# Topping depolarisation of an adsorbed dipole lattice

## 1. Premises and conventions

SI units are used, and $e>0$ is the elementary charge. The $z$ axis is the surface normal and points from the solid into the vacuum. The lateral position is $\boldsymbol\rho$, of length $\rho$. A dipole moment points from negative to positive charge, so $\mu>0$ means that the positive end faces the vacuum.

- **P1, lattice.** The adsorbates occupy an infinite square lattice in the plane $z=0$, at $\boldsymbol\rho=L\mathbf m$, where $\mathbf m=(m_1,m_2)$ is a pair of integers of length $m=(m_1^2+m_2^2)^{1/2}$. The areal density is $n=1/L^2$. A prime on a sum excludes $\mathbf m=0$.
- **P2, dipoles.** Each site carries a static point dipole along $z$ and no net charge. All sites have the same moment $\mu$.
- **P3, response.** The moment is linear in the local field $E_{\rm loc}$, the $z$ component of the field that the other dipoles, and any charge induced in the substrate, produce at the site:
$$\mu=\mu_0+4\pi\varepsilon_0\,a\,E_{\rm loc}.\tag{1}$$
Here $\mu_0$ is the moment of the chemisorption bond at zero local field and $a>0$ is its polarisability volume along $z$. Both are independent of $n$.
- **P4, fields.** The dipoles interact by vacuum electrostatics. The substrate holds them in place and does not respond to their field. Section 7 replaces this premise by a conducting substrate.
- **P5, work function.** The work function $W$ is the energy of an electron at rest in the vacuum, far from the layer on the scale of $L$, minus the Fermi energy. The potential of the layer adds to that of the clean surface, and the Fermi energy keeps its position relative to the mean electrostatic energy of an electron deep in the solid.

## 2. Field of one dipole

Place charges $\pm q$ at $z=\pm s/2$ on the axis and let $s\to0$ at fixed $\mu=qs$. Coulomb's law gives the potential

$$v(\rho,z)=\frac{\mu}{4\pi\varepsilon_0}\lim_{s\to0}\frac1s\left[\frac1{\sqrt{\rho^2+(z-s/2)^2}}-\frac1{\sqrt{\rho^2+(z+s/2)^2}}\right]=\frac{\mu}{4\pi\varepsilon_0}\,\frac{z}{(\rho^2+z^2)^{3/2}}.\tag{2}$$

The normal field follows by differentiation:

$$E_z=-\frac{\partial v}{\partial z}=\frac{\mu}{4\pi\varepsilon_0}\,\frac{2z^2-\rho^2}{(\rho^2+z^2)^{5/2}}.\tag{3}$$

In the plane $z=0$, away from the dipole, $v$ vanishes, so the lateral field vanishes too. The normal field there is

$$E_z(\rho,0)=-\frac{\mu}{4\pi\varepsilon_0\rho^3}.\tag{4}$$

The field of each dipole at every other site is therefore antiparallel to the moment.

## 3. The lattice sum

All sites are equivalent by P1 and P2, so take the one at the origin. Superpose (4) over the other sites, with $\rho=Lm$ and $L^{-3}=n^{3/2}$:

$$E_{\rm loc}=-\frac{S\,n^{3/2}\mu}{4\pi\varepsilon_0},\qquad S=\sum_{\mathbf m}{}'\frac1{(m_1^2+m_2^2)^{3/2}}.\tag{5}$$

The power $n^{3/2}$ comes from the inverse cube in (4). The geometry of the lattice enters through the pure number $S$.

**Convergence.** The square shell $\max(|m_1|,|m_2|)=k$ holds $8k$ sites, each with $m\ge k$. Hence $S\le8\sum_{k\ge1}k^{-2}$, which is finite. The terms are positive, so they may be grouped in any order.

**Evaluation.** Group the sites by $N=m_1^2+m_2^2$. By Jacobi's two-square theorem, the number of integer pairs belonging to a given $N\ge1$ is

$$r(N)=4\sum_{l\,\mid\,N}\chi(l),$$

where the sum runs over the positive divisors of $N$. The function $\chi(l)$ is $0$ for even $l$ and $(-1)^k$ for $l=2k+1$. Write $N=l\,l'$. The sum over $N$ and its divisors becomes two independent, absolutely convergent sums:

$$S=\sum_{N\ge1}\frac{r(N)}{N^{3/2}}=4\sum_{l'\ge1}\frac1{l'^{\,3/2}}\sum_{l\ge1}\frac{\chi(l)}{l^{3/2}}=4\,\zeta(3/2)\,\beta(3/2).\tag{6}$$

Here $\zeta$ is the Riemann zeta function and $\beta$ the Dirichlet beta function. To evaluate the latter, expand $1/\cosh u^2=2\sum_{k\ge0}(-1)^k\exp[-(2k+1)u^2]$ and integrate term by term with $\int_0^\infty u^2\exp(-lu^2)\,du=\sqrt\pi/(4l^{3/2})$:

$$\beta(3/2)=\sum_{k\ge0}\frac{(-1)^k}{(2k+1)^{3/2}}=\frac2{\sqrt\pi}\int_0^\infty\frac{u^2\,du}{\cosh u^2}.$$

The values are $\zeta(3/2)$ = 2.6124 and $\beta(3/2)$ = 0.86450, so that $S$ = 9.0336. The four nearest neighbours contribute $4$, which is 44 % of the sum.

## 4. The self-consistent moment

The moment that produces the field (5) is the moment that responds to it in (1). Inserting (5) in (1), the factors $4\pi\varepsilon_0$ cancel:

$$\mu=\mu_0-S\,a\,n^{3/2}\mu.$$

This equation is linear in $\mu$. Its solution is the **Topping formula**

$$\boxed{\mu=\frac{\mu_0}{1+x},\qquad x=S\,a\,n^{3/2}}\tag{7}$$

with $S$ = 9.03. The parameter $x=Sa/L^3$ is dimensionless and positive. The moment thus keeps the sign of $\mu_0$, and its magnitude decreases monotonically with $n$.

**Stability among uniform states.** By (1), holding a bond at the moment $\mu$ takes a field $(\mu-\mu_0)/(4\pi\varepsilon_0a)$. Integrating this field over the moment from $\mu_0$ to $\mu$ gives the internal energy $(\mu-\mu_0)^2/(8\pi\varepsilon_0a)$. The dipole–dipole energy per site is $-\tfrac12\mu E_{\rm loc}$, where the factor $\tfrac12$ shares each pair between its two sites. With (5), the energy per site is

$$U(\mu)=\frac{(\mu-\mu_0)^2+x\mu^2}{8\pi\varepsilon_0a}=\frac1{8\pi\varepsilon_0a}\left[(1+x)\left(\mu-\frac{\mu_0}{1+x}\right)^2+\frac{x\mu_0^2}{1+x}\right].$$

The square has a positive coefficient, so (7) is the minimum of $U$. The energy at the minimum is

$$U_{\min}=\frac{S\,n^{3/2}\mu_0^2}{8\pi\varepsilon_0\,(1+x)}.\tag{8}$$

It is repulsive, and smaller by the factor $1/(1+x)$ than that of rigid dipoles of moment $\mu_0$.

## 5. Potential step and work function

The potential of the layer is $V(\boldsymbol\rho,z)=\sum_{\mathbf m}v(|\boldsymbol\rho-L\mathbf m|,z)$. At fixed $z\ne0$ the terms fall as $m^{-3}$, so the sum converges absolutely, as in Section 3. It has the period of the lattice and hence a Fourier series in the reciprocal vectors $\mathbf G=2\pi\mathbf m/L$.

A Fourier coefficient is an average over one cell, of area $1/n$. The sum over sites turns it into an integral of $v$ over the whole plane. The angular integration gives $2\pi J_0(G\rho)$, with $J_0$ the Bessel function:

$$V_{\mathbf G}(z)=n\int d^2\rho\;v(\rho,z)\exp(-\mathrm i\,\mathbf G\cdot\boldsymbol\rho)=\frac{n\mu}{2\varepsilon_0}\int_0^\infty\frac{z\,\rho\,J_0(G\rho)}{(\rho^2+z^2)^{3/2}}\,d\rho.$$

For $G=0$ the integrand has the antiderivative $-z/(\rho^2+z^2)^{1/2}$, and the integral equals $\operatorname{sgn}z$. For $G>0$ it is the standard Hankel transform $\operatorname{sgn}z\,\exp(-G|z|)$. Therefore

$$V(\boldsymbol\rho,z)=\frac{n\mu}{2\varepsilon_0}\operatorname{sgn}z\left[1+\sum_{\mathbf G\ne0}\exp(\mathrm i\,\mathbf G\cdot\boldsymbol\rho-G|z|)\right].\tag{9}$$

The smallest nonzero $G$ is $2\pi/L$, so the lateral corrugation dies out over the length $L/2\pi$. What remains far from the layer is a step:

$$\Delta V=V(z\to+\infty)-V(z\to-\infty)=\frac{n\mu}{\varepsilon_0}.\tag{10}$$

An electron has the electrostatic energy $-eV$. By P5 the vacuum level then moves by $-e\,\Delta V$ relative to the Fermi energy, which gives the Helmholtz equation

$$\Delta W=-\frac{e\,n\mu}{\varepsilon_0}.\tag{11}$$

A layer with its negative end outward ($\mu<0$) raises the work function. A layer with its positive end outward lowers it. Inserting (7):

$$\boxed{\Delta W(n)=-\frac{e\mu_0}{\varepsilon_0}\,\frac{n}{1+S\,a\,n^{3/2}}}\tag{12}$$

## 6. Consequences

Take $\mu_0\ne0$ throughout.

**Growth below the linear law.** Rigid dipoles would give $\Delta W_{\rm lin}=-e\mu_0n/\varepsilon_0$, which is also the tangent of (12) at $n=0$. The ratio $\Delta W/\Delta W_{\rm lin}=1/(1+x)$ is less than one at every $n>0$. For $x<1$ the geometric series gives

$$\Delta W=-\frac{e\mu_0}{\varepsilon_0}\left(n-S\,a\,n^{5/2}+S^2a^2n^4-\dots\right),$$

so the first correction is of order $n^{5/2}$.

**Slope.** Since $n\,dx/dn=\tfrac32x$,

$$\frac{d\,\Delta W}{dn}=-\frac{e\mu_0}{\varepsilon_0}\left[\frac1{1+x}-\frac{3x}{2(1+x)^2}\right]=-\frac{e\mu_0}{\varepsilon_0}\,\frac{1-x/2}{(1+x)^2}.\tag{13}$$

The first term in the bracket is the moment brought by the added adsorbates. The second is the moment lost by those already present as the lattice contracts.

**Extremum.** The slope changes sign at $x=2$, where $\mu=\mu_0/3$. Thus $|\Delta W|$ has a maximum at

$$n_*=\left(\frac2{Sa}\right)^{2/3},\qquad\Delta W_*=-\frac{e\mu_0n_*}{3\varepsilon_0}.\tag{14}$$

The position of the maximum is fixed by $a$ and is independent of $\mu_0$. If the layer is complete at a density below $n_*$, then $|\Delta W|$ rises over the whole range of coverage.

**Linear form.** Inverting (12),

$$-\frac{e\,n}{\varepsilon_0\,\Delta W}=\frac1{\mu_0}+\frac{Sa}{\mu_0}\,n^{3/2}.\tag{15}$$

The left side is a straight line in $n^{3/2}$. Its intercept is $1/\mu_0$, and the ratio of slope to intercept is $Sa$.

## 7. Conducting substrate

Replace P4 by the following premise.

- **P4′.** An ideal conductor at potential zero fills $z<-d$, with vacuum above it. The distance $d>0$ is independent of $n$, and $a<4d^3$.

**Images.** Put a dipole of the same moment $\mu$, with the same direction, at $z=-2d$ below each site. The potential (2) is odd in $z$, so a dipole and its image cancel everywhere on the plane $z=-d$. By the uniqueness theorem of electrostatics, with no applied field, the two lattices together give the potential above the conductor.

**Potential step.** By (9), each lattice contributes $n\mu/2\varepsilon_0$ at $z\to+\infty$, while the conductor is at zero. The step is again $n\mu/\varepsilon_0$. Equation (11) therefore holds unchanged, with $\mu$ the moment of the adsorbate without its image.

**Local field.** The lateral fields of the images at $\mathbf m$ and $-\mathbf m$ cancel. The normal fields follow from (3) with $z=2d$. The site's own image, at $\rho=0$, gives $\mu/(16\pi\varepsilon_0d^3)$, parallel to the moment. Adding the other images and the direct field (5),

$$E_{\rm loc}=\frac{\mu}{4\pi\varepsilon_0}\left\{\frac1{4d^3}-n^{3/2}\left[S+S_{\rm im}(t)\right]\right\},\tag{16}$$

$$S_{\rm im}(t)=\sum_{\mathbf m}{}'\frac{m^2-2t^2}{(m^2+t^2)^{5/2}},\qquad t=\frac{2d}L.\tag{17}$$

**Moment.** Insert (16) in (1) and collect the terms in $\mu$:

$$\mu\left\{1-\frac a{4d^3}+a\,n^{3/2}\left[S+S_{\rm im}(t)\right]\right\}=\mu_0.$$

The own-image term is independent of density. Absorb it by defining

$$g=1-\frac a{4d^3},\qquad\mu_{\rm iso}=\frac{\mu_0}g,\qquad a_{\rm iso}=\frac ag,\tag{18}$$

where $g>0$ by P4′. These are the moment and the polarisability volume of an isolated adsorbate on the conductor. Division by $g$ gives

$$\boxed{\mu=\frac{\mu_{\rm iso}}{1+\left[S+S_{\rm im}(t)\right]a_{\rm iso}\,n^{3/2}}}\tag{19}$$

This is the Topping form with $S$ replaced by $S+S_{\rm im}$.

**Bounds.** Each term of (17) equals $m^{-3}f(w)$, with $w=t^2/m^2$ and

$$f(w)=\frac{1-2w}{(1+w)^{5/2}},\qquad f'(w)=\frac{3\,(w-3/2)}{(1+w)^{7/2}}.$$

The function falls from $f(0)=1$ to its minimum $f(3/2)=-2(2/5)^{5/2}>-1$, then rises towards zero from below. Hence $-1<f\le1$, and

$$0<S+S_{\rm im}(t)\le2S.\tag{20}$$

The denominator of (19) exceeds one at every density, so $|\Delta W|$ stays below the linear law built on $\mu_{\rm iso}$.

**Dilute limit.** Because $|f|\le1$, the series (17) converges uniformly in $t$, and the limit $t\to0$ may be taken term by term. It gives $S_{\rm im}\to S$. For $L\gg2d$ the images therefore double the Topping constant, to $2S$ = 18.07.

**Evaluation at finite $t$.** The field of the complete image lattice at a site also follows from $-\partial V/\partial z$ of (9), taken at $\boldsymbol\rho=0$ and at the height $2d$ above that lattice:

$$\frac{n\mu}{2\varepsilon_0}\sum_{\mathbf G\ne0}G\exp(-2Gd)=\frac{\mu\,n^{3/2}}{4\pi\varepsilon_0}\,4\pi^2\sum_{\mathbf m}{}'m\exp(-2\pi mt).$$

In (16) the same field is $\mu n^{3/2}(2/t^3-S_{\rm im})/4\pi\varepsilon_0$, since $1/4d^3=2n^{3/2}/t^3$. Equating the two expressions gives an exponentially convergent series:

$$S_{\rm im}(t)=\frac2{t^3}-4\pi^2\sum_{\mathbf m}{}'m\exp(-2\pi mt).\tag{21}$$

For $d\to\infty$ at fixed $L$ and $a$, one has $S_{\rm im}\to0$ and $g\to1$, and (19) reduces to (7).

**Range of validity.** Equations (7), (8) and (12)–(15) hold under P1–P5. Equations (16)–(21) hold with P4′ in place of P4. Equation (11) holds in both cases.

## 8. Illustration: a model of Br on Ag(100)

The clean Ag(100) surface has the work function $W_0$ = 4.36 eV (compiled value, Patra 2017). Treat the silver as the conductor of P4′ and each Br adsorbate as a point dipole with its negative end outward. The following model parameters are assumed:

- a square net of adsorption sites with spacing $b$ = 2.9 Å;
- a height $d$ = 1.5 Å of the dipoles above the conductor;
- a bond moment $\mu_0$ = −0.5 D, in debye;
- a polarisability volume $a$ = 3 Å³.

All results below belong to this model.

The vectors $b(p,q)$ and $b(-q,p)$, with integers $p$ and $q$, span a square overlayer with $L=b\,(p^2+q^2)^{1/2}$. Its coverage is $\theta=1/(p^2+q^2)$ adsorbates per site, and $n=\theta/b^2$. The choices $(p,q)=(4,0),(2,2),(2,0),(1,1)$ give $\theta=1/16,\,1/8,\,1/4,\,1/2$, and each satisfies P1.

**Isolated adsorbate.** Equation (18) gives $g$ = 0.778, which is positive as P4′ requires. Then $\mu_{\rm iso}$ = −0.643 D and $a_{\rm iso}$ = 3.86 Å³.

**Half coverage.** Here $L$ = 4.10 Å, $n$ = 5.95 nm⁻² and $t$ = 0.731. Equation (21) gives $S_{\rm im}$ = 3.12, so the denominator of (19) is 1.68. The neighbours and their images produce a field of 2.02 V/nm along $+z$, opposite to the moment. This field reduces the moment to $\mu$ = −0.383 D, and (11) gives $\Delta W$ = +0.857 eV.

**Coverage dependence.** The table lists three values of the work-function change, each obtained from (11):

- $\Delta W_{\rm lin}$ uses the fixed moment $\mu_{\rm iso}$;
- $\Delta W_{\rm dir}$ uses (7) with $\mu_{\rm iso}$ and $a_{\rm iso}$, which counts the direct fields of the neighbours and leaves out their images;
- $\Delta W$ uses (19), and the work function is $W=W_0+\Delta W$.

| $\theta$ | $n$ (nm⁻²) | $S_{\rm im}$ | $\mu/\mu_{\rm iso}$ | $\Delta W_{\rm lin}$ (eV) | $\Delta W_{\rm dir}$ (eV) | $\Delta W$ (eV) | $W$ (eV) |
|---|---|---|---|---|---|---|---|
| 1/16 | 0.743 | 7.67 | 0.960 | 0.180 | 0.176 | 0.173 | 4.53 |
| 1/8 | 1.49 | 6.58 | 0.902 | 0.360 | 0.339 | 0.325 | 4.68 |
| 1/4 | 2.97 | 4.99 | 0.783 | 0.720 | 0.611 | 0.564 | 4.92 |
| 1/2 | 5.95 | 3.12 | 0.595 | 1.440 | 0.957 | 0.857 | 5.22 |

The work function rises from row to row while the moment per adsorbate falls in magnitude. Doubling the coverage from 1/4 to 1/2 multiplies $\Delta W$ by 1.52 instead of 2. At half coverage the direct fields of the neighbours take 0.48 eV off the linear value, and their images take off a further 0.10 eV. The work-function change of the model is then 60 % of the linear extrapolation from the isolated adsorbate.

Inserting the moment (19) in (11) gives $\Delta W$ as a function of coverage, plotted with $\Delta W_{\rm lin}$ and $\Delta W_{\rm dir}$ for $b$ = 2.9 Å, $d$ = 1.5 Å, $\mu_0$ = −0.5 D and $a$ = 3 Å³. The curves treat $n=\theta/b^2$ as continuous, and the points mark the four overlayers of the table. All three curves start with the same slope and separate as the layer fills, with the direct fields of the neighbours causing most of the drop below the straight line and their images the smaller remainder.

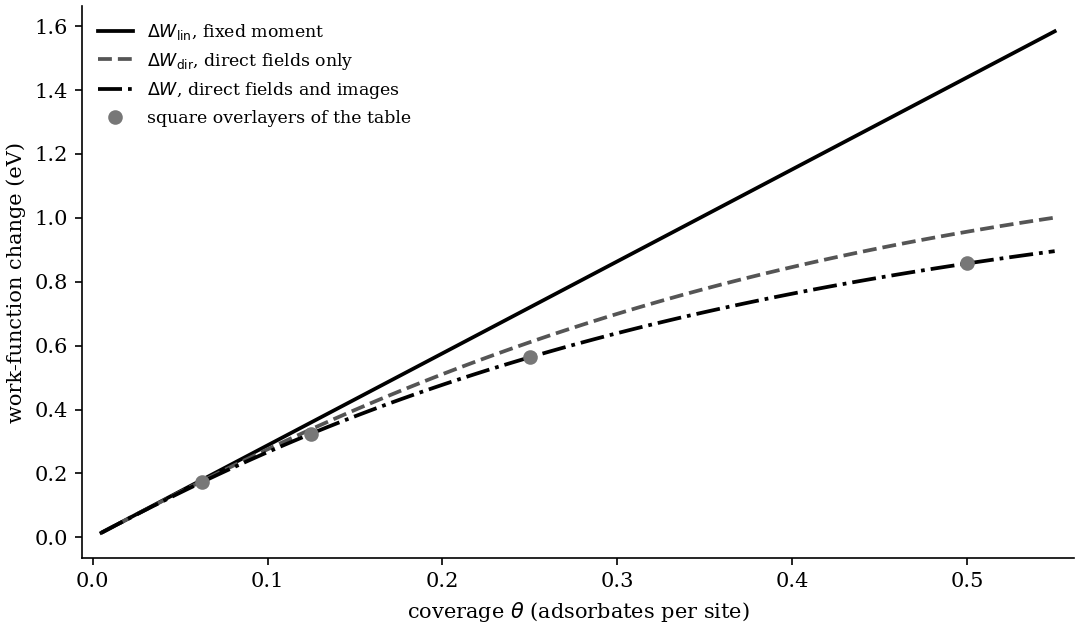

